# Photoelastic response of a (100) wafer: a two-mode model

## Premises and conventions

- The silicon wafer is modelled as a cubic crystal of class $m3m$. The wafer normal is labelled $z\parallel[001]$, a member of the $\langle100\rangle$ family. In the plane, $x\parallel[100]$ and $y\parallel[010]$.
- Light travels along $z$. The medium is nonmagnetic, lossless and local in its response. Without stress its index is $n$.
- Stress is uniform and lies in the plane: $\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0$. Tension is positive.
- Principal stresses: $\sigma_1$ at angle $\theta$ to $[100]$, $\sigma_2$ at right angles to it. Define $S=\sigma_1-\sigma_2$ and $M=(\sigma_1+\sigma_2)/2$.
- The relative impermeability $B$ (inverse relative permittivity) is linear in stress. In Voigt form, $\Delta B_i=\pi_{ij}\sigma_j$ with $\sigma_6=\sigma_{xy}$ and $\Delta B_6=\Delta B_{xy}$.
- "Optical axes" means the two linear polarisations that cross the slab unchanged. Their angle to $[100]$ is $\varphi$, modulo $\pi/2$.

Short forms: $a=\pi_{11}-\pi_{12}$ and $b=\pi_{44}$.

## Why two modes

Birefringence is a difference of two indices, so one mode cannot show it. Two modes suffice. For a plane wave of index $N$ along $z$, the displacement $\mathbf D$ is transverse, and Maxwell's equations give

$$B_\perp \mathbf D=\frac{1}{N^2}\,\mathbf D .$$

$B_\perp$ is the $2\times2$ block of $B$ in the $xy$ plane. The model is the diagonalisation of this block.

## Building the matrix

Rotating the principal stresses to the crystal axes gives

$$\sigma_{xx}=M+\tfrac S2\cos2\theta,\quad \sigma_{yy}=M-\tfrac S2\cos2\theta,\quad \sigma_{xy}=\tfrac S2\sin2\theta .$$

The cubic piezo-optic law gives

$$\Delta B_{xx}=\pi_{11}\sigma_{xx}+\pi_{12}\sigma_{yy},\quad \Delta B_{yy}=\pi_{12}\sigma_{xx}+\pi_{11}\sigma_{yy},\quad \Delta B_{xy}=\pi_{44}\sigma_{xy}.$$

Hence

$$B_\perp=\beta\,\mathbf 1+\frac S2\begin{pmatrix} a\cos2\theta & b\sin2\theta\\ b\sin2\theta & -a\cos2\theta\end{pmatrix},\qquad \beta=\frac1{n^2}+(\pi_{11}+\pi_{12})M .$$

The mean stress $M$ enters $\beta$ and leaves the traceless part unchanged.

## Closed solution

The eigenvalues are

$$B_\pm=\beta\pm\tfrac12|S|K,\qquad K(\theta)=\sqrt{a^2\cos^22\theta+b^2\sin^22\theta}.$$

With both eigenvalues positive, the slow and fast indices are $n_s=B_-^{-1/2}$ and $n_f=B_+^{-1/2}$. Since $n_f^{-2}-n_s^{-2}=|S|K$,

$$|\Delta n|=n_s-n_f=|S|K\,\frac{n_s^2n_f^2}{n_s+n_f}.$$

This expression is exact within the linear law for $B$.

For $SK\neq0$, the eigenvectors obey $\tan2\varphi=2B_{xy}/(B_{xx}-B_{yy})$. Where $a\cos2\theta\neq0$,

$$\tan2\varphi=\frac{\pi_{44}}{\pi_{11}-\pi_{12}}\tan2\theta .$$

Where $a\cos2\theta=0$, the matrix gives $\varphi=\pi/4$.

## The general statement

To first order in stress, $n_s$ and $n_f$ in the last factor are replaced by $n$, and the factor becomes $n^3/2$:

$$\boxed{|\Delta n|=\frac{n^3|S|}{2}\sqrt{(\pi_{11}-\pi_{12})^2\cos^22\theta+\pi_{44}^2\sin^22\theta}}$$

The angle law needs no such expansion, because $S$ cancels in the ratio of matrix elements.

**When do the axes coincide?** In the frame of the stress axes, the off-diagonal element of $B_\perp$ is

$$B'_{12}=\frac S4\,(b-a)\sin4\theta .$$

For $SK\neq0$, the optical and stress axes coincide if and only if this element vanishes. Either $\pi_{44}=\pi_{11}-\pi_{12}$ (in-plane isotropy), or $\theta$ is a multiple of $\pi/4$.

## Numbers

Given: $S=$ 5 MPa, $\theta=$ 20°, slab thickness $d=$ 2 mm.

Assumed parameters of the model:

- index $n=$ 3.5
- $\pi_{11}=-$1.0 × 10⁻¹² Pa$^{-1}$
- $\pi_{12}=$ 5.0 × 10⁻¹³ Pa$^{-1}$
- $\pi_{44}=-$6.0 × 10⁻¹³ Pa$^{-1}$
- vacuum wavelength $\lambda=$ 1300 nm
- uniaxial loading, $\sigma_2=0$, so $M=S/2$

All results below belong to this model crystal.

Step by step:

1. $a=$ −1.5 × 10⁻¹² Pa$^{-1}$.
2. $K=$ 1.21 × 10⁻¹² Pa$^{-1}$.
3. Eigenvalue splitting: $|S|K=$ 6.06 × 10⁻⁶.

| Quantity | Two-mode diagonalisation | General statement |
|---|---|---|
| $\lvert\Delta n\rvert$ | 1.30 × 10⁻⁴ | 1.30 × 10⁻⁴ |
| $\varphi$ | 9.28° | 9.28° |

The relative difference of the two birefringences, $|\Delta n|_{\text{two-mode}}/|\Delta n|_{\text{first order}}-1$, is 2.3 × 10⁻⁵. It comes from replacing $n_s$ and $n_f$ by $n$.

The slow axis lies at the tabulated $\varphi$. It is turned from the $\sigma_1$ axis by 10.7°, towards $[100]$.

The retardation is $\Gamma=|\Delta n|d=$ 260 nm. The phase difference is $\delta=2\pi\Gamma/\lambda=$ 1.26 rad.

**Same stress difference, other directions** (first-order formula):

| $\theta$ | $\lvert\Delta n\rvert$ | $\Gamma$ (nm) | $\varphi$ |
|---|---|---|---|
| $0$ | 1.61 × 10⁻⁴ | 322 | $0$ |
| 20° | 1.30 × 10⁻⁴ | 260 | 9.28° |
| $\pi/4$ | 6.43 × 10⁻⁵ | 129 | $\pi/4$ |

The first and last rows give $|a|$ and $|b|$ separately, since $K(0)=|a|$ and $K(\pi/4)=|b|$.

How much does the birefringence change when the same stress difference is turned in the plane of the wafer? The plot shows the first-order $|\Delta n|$ against $\theta$ for $S=$ 5 MPa and $n=$ 3.5, for the model crystal and for one with the same $a$ but $\pi_{44}=\pi_{11}-\pi_{12}$. In the model crystal it falls from 1.61 × 10⁻⁴ with $\sigma_1$ along $[100]$ to 6.43 × 10⁻⁵ halfway to $[010]$ and then rises again, while in-plane isotropy gives a constant value.

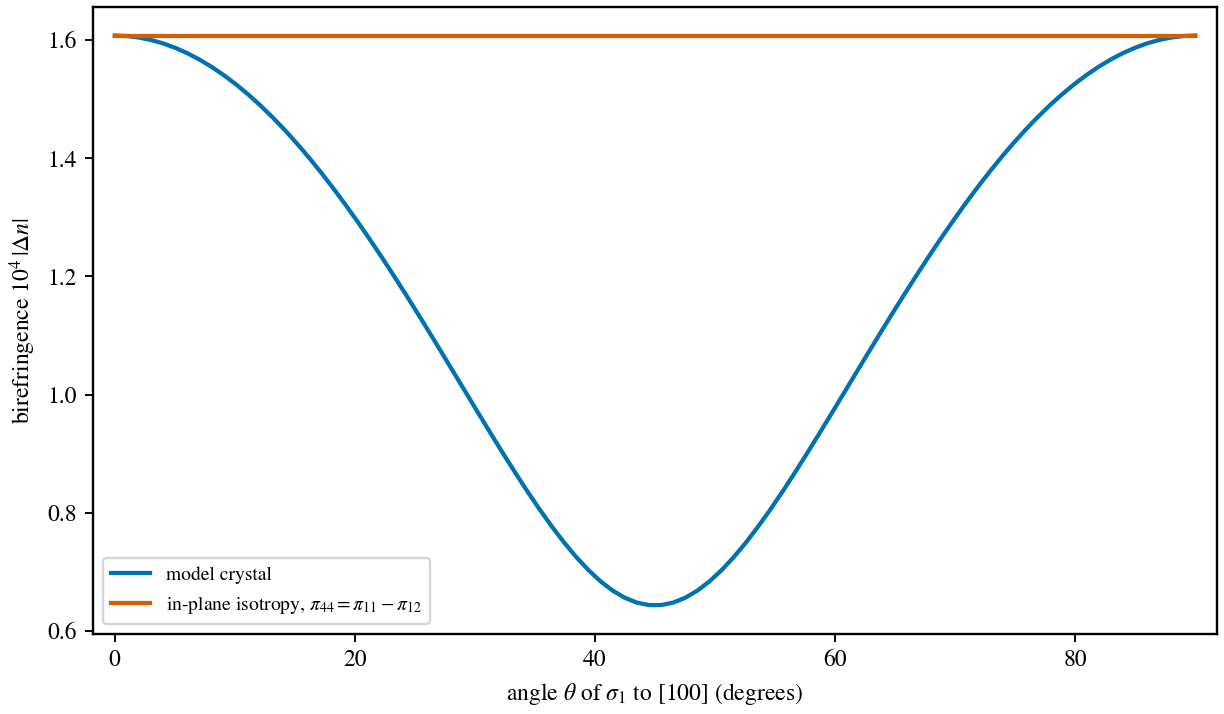

## Check with crossed polarisers

Take ideal polarisers and leave out reflections at the slab faces. Set the first polariser along the $\sigma_1$ axis and the second at right angles to it.

The field has components $\cos(\theta-\varphi)$ and $\sin(\theta-\varphi)$ on the optical axes. They leave the slab with phase difference $\delta$. Projection on the second polariser gives the transmitted fraction

$$T=\sin^2\!\big[2(\theta-\varphi)\big]\,\sin^2\frac{\delta}{2}.$$

Here $T=$ 0.0461. If the optical axes lay along the stress axes, $T$ would be zero.

## Reading stress from the slab

Let $|\Delta n|$ and $\varphi$ be measured, with $a$ and $b$ known and nonzero. The matrix elements give $|S\cos2\theta|=(2|\Delta n|/n^3)\,|\cos2\varphi|/|a|$ and $|S\sin2\theta|=(2|\Delta n|/n^3)\,|\sin2\varphi|/|b|$. Squaring and adding,

$$|S|=\frac{2|\Delta n|}{n^3}\sqrt{\frac{\cos^22\varphi}{a^2}+\frac{\sin^22\varphi}{b^2}} .$$

For $\cos2\varphi\neq0$, the pair of stress axes follows from $\tan2\theta=(a/b)\tan2\varphi$.

- With the first-order $|\Delta n|$ and $\varphi$ above, this returns $|S|=$ 5 MPa and $\theta=$ 20°.
- An isotropic reading with the single coefficient $a$ gives $2|\Delta n|/(n^3|a|)=|S|K/|a|=$ 4.04 MPa. It also places the stress axis at $\varphi$ instead of $\theta$.

In this model the isotropic reading therefore errs in both the size and the direction of the stress.